# Critical current fraction for levelling

A pillar that stands above its neighbour has a shorter diffusion path for copper ions, which speeds its growth, and receives more leveller, which slows it. Two pillars suffice to find the current at which these effects balance.

## Two-pillar model

Two pillars of equal area have heights $H\pm\varepsilon$. Each is fed through its own resist opening by quasi-steady, one-dimensional diffusion from a flat, well-stirred plane. This plane, shared by both species, is kept a distance $\delta$ above the mean height $H$. The diffusion lengths are $L=\delta\mp\varepsilon$; write $x=L/\delta$. The other premises are:

- The overpotential is uniform, capillarity is absent, and all current deposits copper.
- Leveller is consumed on arrival, so its surface concentration is zero and its flux is $J=J_0/x$.
- Deposition is first order in the surface Cu²⁺ concentration $c_s$ and is inhibited as $J^{-m}$, with $m>0$.

With the deposition current density $i$ counted positive, reaction and supply balance:

$$i=2Fkc_s\left(\frac{J}{J_0}\right)^{-m}=\frac{2FD(c_b-c_s)}{L}.$$

Here $F$ is Faraday's constant, $k$ the rate constant, $D$ the ion diffusivity and $c_b$ the bulk concentration.

Let $i_0$ be the current density at $x=1$, $i_L=2FDc_b/\delta$ its limiting value, and $\theta=i_0/i_L=k\delta/(D+k\delta)$. Eliminating $c_s$ gives a transport resistance and a reaction resistance in series:

$$\frac{i_0}{i}=\theta x+(1-\theta)x^{-m}.$$

To first order in $\varepsilon/\delta$, the pillars draw $i/i_0=1\pm g\varepsilon/\delta$, where

$$g=\theta-m(1-\theta).$$

Each grows in proportion to its current, so $d\varepsilon/dH=g\varepsilon/\delta$. After a further mean thickness $\Delta H$,

$$\varepsilon=\varepsilon_0\exp\left(\frac{g\,\Delta H}{\delta}\right).$$

The height difference shrinks when $g<0$, that is, when

$$\boxed{\frac{i_0}{i_L}<\theta_c=\frac{m}{1+m}}$$

## Plating at half the limiting current

Assume $\delta$ = 50 µm, $D$ = 5 × 10⁻¹⁰ m²/s and $c_b$ = 800 mol/m³. This model bath has $i_L$ = 154 mA/cm², so $\theta=1/2$ means $i_0$ = 77.2 mA/cm².

Start with a height difference of 2 µm and plate 40 µm. Three assumed exponents give:

| $m$ | $\theta_c$ | $g$ | Final difference (µm) |
|---|---|---|---|
| 0.5 | 0.333 | 0.25 | 2.44 |
| 1 | 0.500 | 0 | 2 |
| 2 | 0.667 | -0.50 | 1.34 |

At this current $g=(1-m)/2$, so levelling requires $m>1$.

## Comparison with a continuous front

Remove the resist walls and let the surface be $z=\varepsilon\cos qy$, with the stirred plane at $z=\delta$ and $\varepsilon$ small against both $\delta$ and $1/q$. Each concentration perturbation obeys Laplace's equation and vanishes at that plane, so it varies as $\sinh[q(\delta-z)]\cos qy$.

For a species with unperturbed gradient $G$, a relative flux perturbation of amplitude $j$ then accompanies a surface concentration shift

$$G\left(\varepsilon-\frac{j\delta}{s}\right),\qquad s=q\delta\coth q\delta.$$

For the leveller this shift is zero, so its relative flux perturbation is $s\varepsilon/\delta$. For copper, $G\delta/c_s=\theta/(1-\theta)$, and the linearised rate law reads

$$j=\frac{\theta}{1-\theta}\left(\frac{\varepsilon}{\delta}-\frac{j}{s}\right)-\frac{ms\varepsilon}{\delta}.$$

Solving for $j=g_q\varepsilon/\delta$ gives the growth coefficient that replaces $g$:

$$g_q=\frac{s\,[\theta-m(1-\theta)s]}{\theta+(1-\theta)s}.$$

The factor $s$ rises monotonically from 1 as $q$ increases from zero, and $s=1$ returns $g_q=g$. The two-pillar model is therefore the long-wave limit, where the square bracket is largest, and it has the same threshold as the continuous front.

For $\theta<\theta_c$, ripples of every wavelength decay. For $\theta>\theta_c$, those with $s<\theta/[m(1-\theta)]$ grow. In the example with $m$ = 0.5, the boundary lies at $q\delta$ = 1.92: ripples longer than $2\pi/q$ = 164 µm grow while shorter ones are levelled.

Only the curve for $m$ = 0.5 lies above zero, and only below $q\delta$ = 1.92, when $g_q$ is plotted against $q\delta$ at $\theta=1/2$ for the three exponents of the table. Each curve starts from its two-pillar value $g$ as $q\to0$ and falls as the ripples get shorter, so the longest ripples are the hardest to level. The curve for $m$ = 1 starts at zero because this current is exactly its threshold.

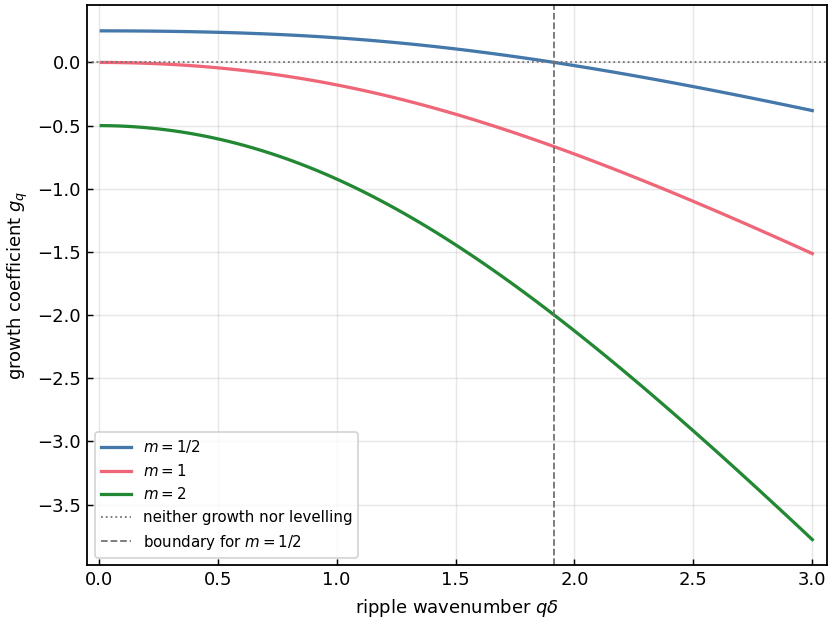

